Dear colleague,

A vapour bubble in liquid that is uniformly superheated by $\Delta T$ grows at late times as

$$R(t)=2\sqrt{\frac{3}{\pi}}\;\mathrm{Ja}\,\sqrt{\alpha_l t},\qquad \mathrm{Ja}=\frac{\rho_l c_l\,\Delta T}{\rho_v h_{fg}},\tag{1}$$

when $\mathrm{Ja}\gg1$ and $c_l\Delta T/h_{fg}\ll1$. This is the Plesset–Zwick law. Here $\rho_l$, $c_l$, $k_l$ and $\alpha_l=k_l/(\rho_l c_l)$ are the density, specific heat, conductivity and thermal diffusivity of the liquid, $\rho_v$ is the vapour density, and $h_{fg}$ is the latent heat per unit mass.

I derive the law twice. The first route follows the liquid shells as they move and simplifies the heat equation before solving it. The second solves the full spherical heat equation and takes the limit of large $\mathrm{Ja}$ at the end. After that I list what each route assumes and put in numbers for a model immersion tank.

## Common ground

The bubble is a sphere of radius $R(t)$ in unbounded liquid, at rest relative to the liquid far away. All properties are constant. The vapour is uniform, at the saturation temperature $T_s$ of the tank pressure, and the liquid surface has the same temperature. Far away the liquid is at $T_\infty=T_s+\Delta T$. Viscous heating and kinetic energy are left out of the heat balance. A dot denotes a time derivative, and $r$ is the distance from the bubble centre.

**Mass.** Uniform vapour of constant density inside a sphere is at rest. The mass evaporated per unit area and time is therefore $\rho_v\dot R$. The liquid at the surface moves outward at speed $u_R$, and its loss through the surface is $\rho_l(\dot R-u_R)$. Equating the two gives $u_R=(1-\delta)\dot R$ with $\delta=\rho_v/\rho_l$. The liquid is incompressible, so

$$u(r,t)=(1-\delta)\frac{R^2\dot R}{r^2}.\tag{2}$$

**Heat.** Conduction from the liquid supplies the latent heat:

$$k_l\left.\frac{\partial T}{\partial r}\right|_{r=R}=\rho_v h_{fg}\dot R.\tag{3}$$

In the liquid,

$$\frac{\partial T}{\partial t}+u\frac{\partial T}{\partial r}=\frac{\alpha_l}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial T}{\partial r}\right).\tag{4}$$

**Why late times.** The fixed surface temperature requires the vapour pressure to be close to the tank pressure $p_\infty$. For an inviscid incompressible liquid with surface tension $\gamma$, and with $\delta\to0$, the Rayleigh–Plesset equation reads

$$p_v-p_\infty=\rho_l\left(R\ddot R+\frac{3}{2}\dot R^2\right)+\frac{2\gamma}{R}.$$

Insert $R=A\sqrt t$. Then $R\ddot R+\frac{3}{2}\dot R^2=A^2/(8t)$, so

$$p_v-p_\infty=\frac{\rho_lA^2}{8t}+\frac{2\gamma}{A\sqrt t}.\tag{5}$$

Both terms fall to zero as $t$ grows. A surface held at $T_s$ is thus consistent with square-root growth at late times.

## First route: follow the shells, then flatten the layer

Take $\delta\to0$ in (2), so that $u=R^2\dot R/r^2$. Start at $t=0$ with a bubble of radius $R_0$ in liquid at $T_\infty$ everywhere, and hold the surface at $T_s$ from then on.

**Step 1: a coordinate that moves with the liquid.** Define

$$q=\frac{r^3-R(t)^3}{3}.$$

The volume of liquid between the bubble surface and the radius $r$ is $4\pi q$. Along the path of a liquid particle,

$$\dot q=r^2u-R^2\dot R=0,$$

so each shell keeps its value of $q$. In the variables $(q,t)$ the left side of (4) becomes the time derivative at fixed $q$. Since $\partial/\partial r=r^2\,\partial/\partial q$, equation (4) turns into

$$\frac{\partial T}{\partial t}=\alpha_l\frac{\partial}{\partial q}\left(r^4\frac{\partial T}{\partial q}\right),\qquad r^4=(R^3+3q)^{4/3}.\tag{6}$$

The flow has disappeared. What remains of it is the factor $r^4$, which records how the shells become thinner and wider as the bubble grows.

**Step 2: the thin layer.** Suppose that the cooled layer is thin, $3q\ll R^3$ wherever $T$ differs appreciably from $T_\infty$. Then $r^4$ may be replaced by $R^4$. With the stretched time

$$\tau(t)=\int_0^tR(t')^4\,dt',$$

equation (6) becomes the plane heat equation

$$\frac{\partial T}{\partial\tau}=\alpha_l\frac{\partial^2T}{\partial q^2}.$$

Its solution with $T=T_s$ at $q=0$ and $T=T_\infty$ at $\tau=0$ is

$$T=T_s+\Delta T\,\operatorname{erf}\left(\frac{q}{2\sqrt{\alpha_l\tau}}\right).\tag{7}$$

The gradient at the surface is therefore

$$\left.\frac{\partial T}{\partial r}\right|_R=R^2\left.\frac{\partial T}{\partial q}\right|_0=\frac{R^2\Delta T}{\sqrt{\pi\alpha_l\tau}}.$$

No growth law has been assumed so far. The history of $R$ enters through $\tau$.

**Step 3: close the balance.** Put this gradient into (3) and use $k_l\Delta T/(\rho_vh_{fg})=\alpha_l\,\mathrm{Ja}$:

$$\dot R=\mathrm{Ja}\sqrt{\frac{\alpha_l}{\pi}}\,\frac{R^2}{\sqrt\tau}.$$

Because $d\tau=R^4dt$, we have $\dot R=R^4\,dR/d\tau$, and so

$$R^2\frac{dR}{d\tau}=\mathrm{Ja}\sqrt{\frac{\alpha_l}{\pi\tau}}.$$

Integration from $R_0$ at $\tau=0$ gives

$$R^3-R_0^3=6\,\mathrm{Ja}\sqrt{\frac{\alpha_l\tau}{\pi}}.\tag{8}$$

A heat count confirms the factor. The heat missing from the liquid is

$$4\pi\rho_lc_l\Delta T\int_0^\infty\operatorname{erfc}\left(\frac{q}{2\sqrt{\alpha_l\tau}}\right)dq=8\pi\rho_lc_l\Delta T\sqrt{\frac{\alpha_l\tau}{\pi}}.$$

Setting it equal to the latent heat $\frac{4}{3}\pi(R^3-R_0^3)\rho_vh_{fg}$ of the added vapour returns (8).

**Step 4: return to ordinary time.** Solve (8) for $\tau$:

$$\tau=\frac{\pi}{\alpha_l}\left(\frac{R^3-R_0^3}{6\,\mathrm{Ja}}\right)^2.$$

Differentiate with respect to $t$ and set $\dot\tau=R^4$:

$$\left(R-\frac{R_0^3}{R^2}\right)\dot R=\frac{6}{\pi}\mathrm{Ja}^2\alpha_l.$$

One more integration, with $R=R_0$ at $t=0$, yields

$$R^2+\frac{2R_0^3}{R}-3R_0^2=\frac{12}{\pi}\,\mathrm{Ja}^2\alpha_lt.\tag{9}$$

As $t\to\infty$ the right side grows without bound, hence so does $R$, and the terms with $R_0$ drop out relative to $R^2$. What is left is $R^2=(12/\pi)\,\mathrm{Ja}^2\alpha_lt$, which is (1).

**Step 5: check the thin layer.** Take $q=2\sqrt{\alpha_l\tau}$ as the edge of the layer. Equation (8) then gives

$$\frac{3q}{R^3}=\frac{\sqrt\pi}{\mathrm{Ja}}\left(1-\frac{R_0^3}{R^3}\right)\le\frac{\sqrt\pi}{\mathrm{Ja}}.$$

The replacement of $r^4$ by $R^4$ is consistent throughout the growth when $\mathrm{Ja}\gg1$.

## Second route: solve the sphere, then take the limit

Now keep $\delta$ finite and make no thin-layer assumption. Let the bubble start from zero radius. The conditions then contain no fixed length, which suggests the trial form

$$R=2\beta\sqrt{\alpha_lt},\qquad T=f(s),\qquad s=\frac{r}{2\sqrt{\alpha_lt}},$$

with a constant $\beta$ to be found. The surface sits at $s=\beta$.

**Step 1: an ordinary differential equation.** A prime denotes $d/ds$. The three pieces of (4), each multiplied by $4t$, are

- time derivative: $-2sf'$
- flow: $2(1-\delta)\beta^3f'/s^2$
- conduction: $f''+2f'/s$

The time has cancelled, which justifies the trial form. The result is

$$\frac{f''}{f'}=-2s-\frac2s+\frac{2(1-\delta)\beta^3}{s^2},$$

and one integration gives, with a constant $C$,

$$f'(s)=\frac{C}{s^2}\exp\left(-s^2-\frac{2(1-\delta)\beta^3}{s}\right).$$

**Step 2: two conditions at the surface.** Equation (3) becomes

$$\frac{k_lf'(\beta)}{2\sqrt{\alpha_lt}}=\rho_vh_{fg}\,\beta\sqrt{\frac{\alpha_l}{t}},\qquad\text{so}\qquad f'(\beta)=\frac{2\beta\,\Delta T}{\mathrm{Ja}}.$$

The total temperature rise is $\Delta T=\int_\beta^\infty f'(s)\,ds$. Dividing it by $f'(\beta)$ removes $C$ and leaves

$$\mathrm{Ja}=2\beta^3\int_\beta^\infty\frac{ds}{s^2}\exp\left[\beta^2-s^2+2(1-\delta)\beta^2\left(1-\frac\beta s\right)\right].$$

**Step 3: measure from the surface.** Put $s=\beta+w$. For $\delta=0$ the exponent is

$$3\beta^2-s^2-\frac{2\beta^3}{s}=-\frac{(s-\beta)^2(s+2\beta)}{s}=-\frac{w^2(3\beta+w)}{\beta+w}.$$

The part with $\delta$ adds $-2\delta\beta^2w/(\beta+w)$. Therefore

$$\mathrm{Ja}=2\beta\int_0^\infty\frac{dw}{(1+w/\beta)^2}\exp\left[-\frac{w^2(3\beta+w)}{\beta+w}-\frac{2\delta\beta^2w}{\beta+w}\right].\tag{10}$$

This equation relates $\beta$ to $\mathrm{Ja}$ and $\delta$, without a requirement that $\mathrm{Ja}$ be large.

**Step 4: the limit.** Since $(3\beta+w)/(\beta+w)\ge1$, the integrand in (10) is at most $e^{-w^2}$. Hence $\mathrm{Ja}\le\sqrt\pi\,\beta$, and a large $\mathrm{Ja}$ forces a large $\beta$. Let $\beta\to\infty$ while $\sigma=\beta\delta$ is held fixed. At each $w$ the integrand tends to $e^{-3w^2-2\sigma w}$. The bound $e^{-w^2}$ permits the limit to be taken under the integral, by dominated convergence:

$$\frac{\mathrm{Ja}}{\beta}\to2\int_0^\infty e^{-3w^2-2\sigma w}\,dw.\tag{11}$$

For $\sigma\to0$ the right side is $\sqrt{\pi/3}$. So $\beta=\sqrt{3/\pi}\,\mathrm{Ja}$, and $R=2\beta\sqrt{\alpha_lt}$ is again (1).

**Step 5: what small $\sigma$ means.** Multiply (11) by $\sigma$ and note that $\delta\,\mathrm{Ja}=c_l\Delta T/h_{fg}$. With $v=\sigma w$,

$$\frac{c_l\Delta T}{h_{fg}}\to2\int_0^\infty e^{-3v^2/\sigma^2-2v}\,dv.$$

The right side rises steadily from 0 to 1 as $\sigma$ goes from 0 to infinity. In this limit, then, small $\sigma$ and small $c_l\Delta T/h_{fg}$ are the same condition. A large Jakob number does not replace it, because with a small $\delta$, $\mathrm{Ja}$ can be large even when $c_l\Delta T/h_{fg}$ is not small.

**Step 6: the first corrections.** To first order in $\sigma$, (11) reads $\mathrm{Ja}/\beta=\sqrt{\pi/3}-2\sigma/3$. Inserting the leading value $\sigma=\sqrt{3/\pi}\,c_l\Delta T/h_{fg}$ gives

$$\beta\simeq\sqrt{\frac3\pi}\,\mathrm{Ja}\left(1+\frac2\pi\frac{c_l\Delta T}{h_{fg}}\right).\tag{12}$$

For $\delta=0$ and finite $\mathrm{Ja}$, expand the integrand of (10) to first order in $1/\beta$. The exponent contributes $2w^3/\beta$ and the prefactor $-2w/\beta$. Weighted with $e^{-3w^2}$, they add

$$2\int_0^\infty(2w^3-2w)e^{-3w^2}\,dw=2\left(\frac19-\frac13\right)=-\frac49$$

to the leading term, so that

$$\beta\simeq\sqrt{\frac3\pi}\left(\mathrm{Ja}+\frac49\right).\tag{13}$$

Both corrections make the bubble grow faster than (1).

## Where the routes meet

The temperature profiles agree as well as the radii. In the second route, for $\delta=0$ and $\beta\to\infty$, the slope $f'$ is proportional to $e^{-3w^2}$, and hence

$$T=T_s+\Delta T\,\operatorname{erf}(w\sqrt3),\qquad w=\frac{r-R}{2\sqrt{\alpha_lt}}.$$

In the first route a thin layer has $q=R^2(r-R)$. With $R=2\beta\sqrt{\alpha_lt}$ the stretched time is $\tau=(2\beta)^4\alpha_l^2t^3/3$, and the argument $q/(2\sqrt{\alpha_l\tau})$ in (7) becomes $w\sqrt3$.

This shows where the root of three in (1) comes from. A plane surface at rest would have the profile $\operatorname{erf}(w)$. The growing sphere stretches its shells, which thins the layer and steepens the gradient by that factor.

## What each route assumes

Both routes use the common ground: a sphere at rest relative to the distant liquid, constant properties, uniform initial superheat, and a surface at $T_s$. They differ as follows.

| | First route | Second route |
|---|---|---|
| Initial radius | any $R_0$, forgotten at late times | zero |
| Form of $R(t)$ | not assumed | $R\propto\sqrt t$, confirmed by the equations |
| Density ratio $\delta$ | set to zero at the start | kept, removed in the limit |
| Thermal layer | thin from Step 2 on | any thickness, thin as a result |
| Use of $\mathrm{Ja}\gg1$ | to justify $r^4\to R^4$ | to evaluate the integral in (10) |
| Extra result | effect of $R_0$, equation (9) | effects of finite $\mathrm{Ja}$ and $\delta$ |

The first route shows that a bubble with a finite starting radius approaches the law. The second shows that the thin layer need not be put in by hand.

## Numbers for a model tank

Take a model dielectric coolant, superheated by 15 K in an immersion tank. Its properties are assumed: $\rho_l$ = 1500 kg/m³, $\rho_v$ = 10 kg/m³, $c_l$ = 1200 J/(kg K), $k_l$ = 0.06 W/(m K) and $h_{fg}$ = 100000 J/kg. The results belong to this model.

The model has $\mathrm{Ja}$ = 27, $c_l\Delta T/h_{fg}$ = 0.180 and $\alpha_l$ = 3.33 × 10⁻⁸ m²/s. The law gives $\beta$ = 26.4, while the numerical root of (10) is $\beta$ = 30.3.

| $t$ (ms) | $R$ from (1) (mm) | $R$ from (10) (mm) | layer $2\sqrt{\alpha_lt/3}$ (mm) |
|---|---|---|---|
| 1 | 0.305 | 0.350 | 0.00667 |
| 4 | 0.609 | 0.700 | 0.0133 |
| 16 | 1.22 | 1.40 | 0.0267 |

The last column is the layer thickness of the limiting profile. Each fourfold increase in time doubles every length in the table.

**Density and finite Jakob number.** The radius from (10) exceeds the law by 14.9 percent. The first-order term in (12) accounts for 11.5 percent and that in (13) for 1.65 percent. In this model the density ratio therefore matters more than the finite Jakob number.

The plot below shows how $\beta$ from (10), divided by its value in the law (1), varies with the superheat when the densities, $c_l$ and $h_{fg}$ keep their model values; the corrections (12) and (13) are drawn separately. The excess over the law grows towards low superheat, where the finite Jakob number matters more, and towards high superheat, where the density ratio does. Between them it passes through a minimum but does not vanish, so in this model no superheat in the plotted range makes the law exact.

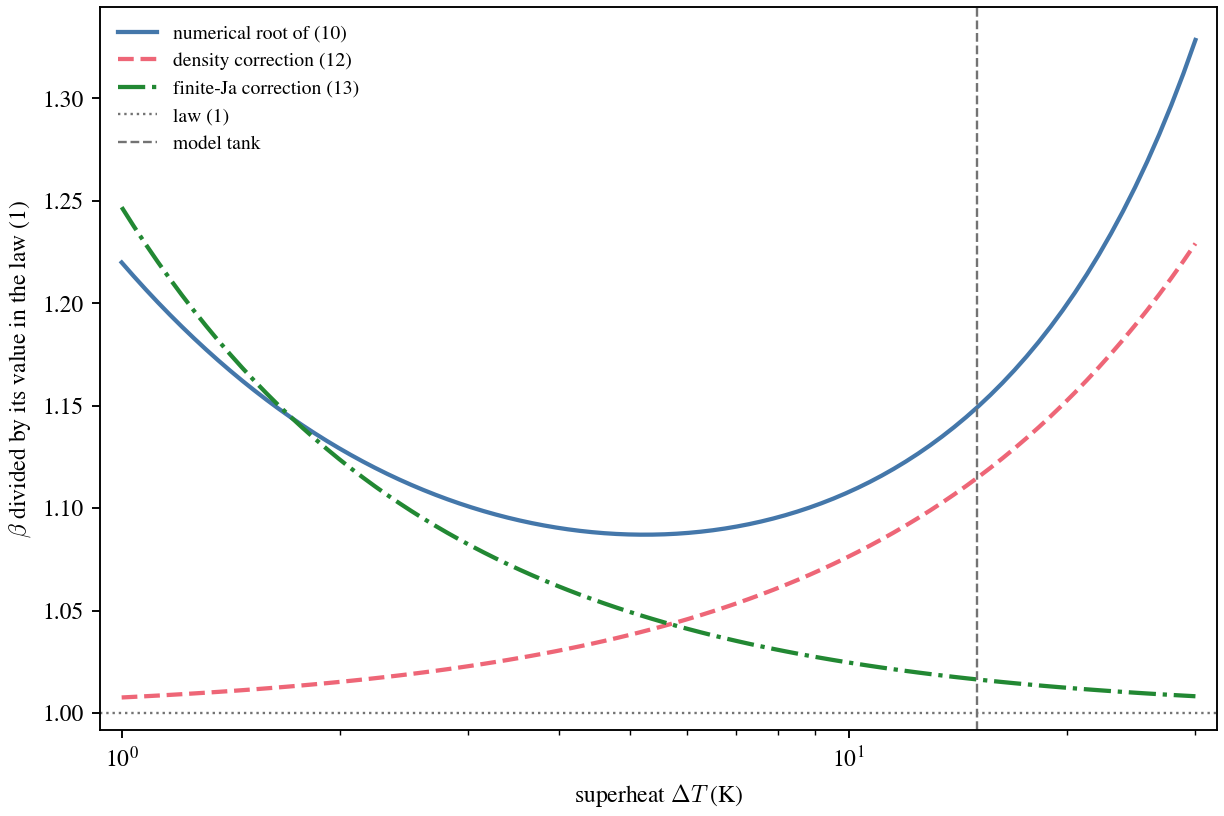

**Starting radius.** With an assumed $R_0$ of 0.05 mm, equation (9) puts the radius at 4 ms above the law by 0.95 percent.

**Surface temperature.** Assume further $\gamma$ = 0.01 N/m and $T_s$ = 330 K. At 4 ms the inertial term in (5) is 4.35 Pa and the surface-tension term is 32.8 Pa. The Clapeyron slope $dT_s/dp=T_s(1/\rho_v-1/\rho_l)/h_{fg}$ turns their sum into a rise of the surface temperature by 0.0122 K. This is less than a hundredth of the superheat.

**Reading a measured curve.** Plot $R^2$ against $t$. By (1) the slope is

$$\frac{R^2}{t}=\frac{12}{\pi}\,\frac{k_l\rho_lc_l\,\Delta T^2}{(\rho_vh_{fg})^2},$$

which is 92.8 mm²/s in the model. The liquid enters this slope through its thermal effusivity $\sqrt{k_l\rho_lc_l}$, so the slope by itself cannot separate conductivity from heat capacity. If growth follows (10) but the slope is read with (1), the inferred effusivity comes out too large by the factor 1.15. Solving (10) for $\beta$ and using $R^2/t=4\beta^2\alpha_l$ removes that bias within the common premises.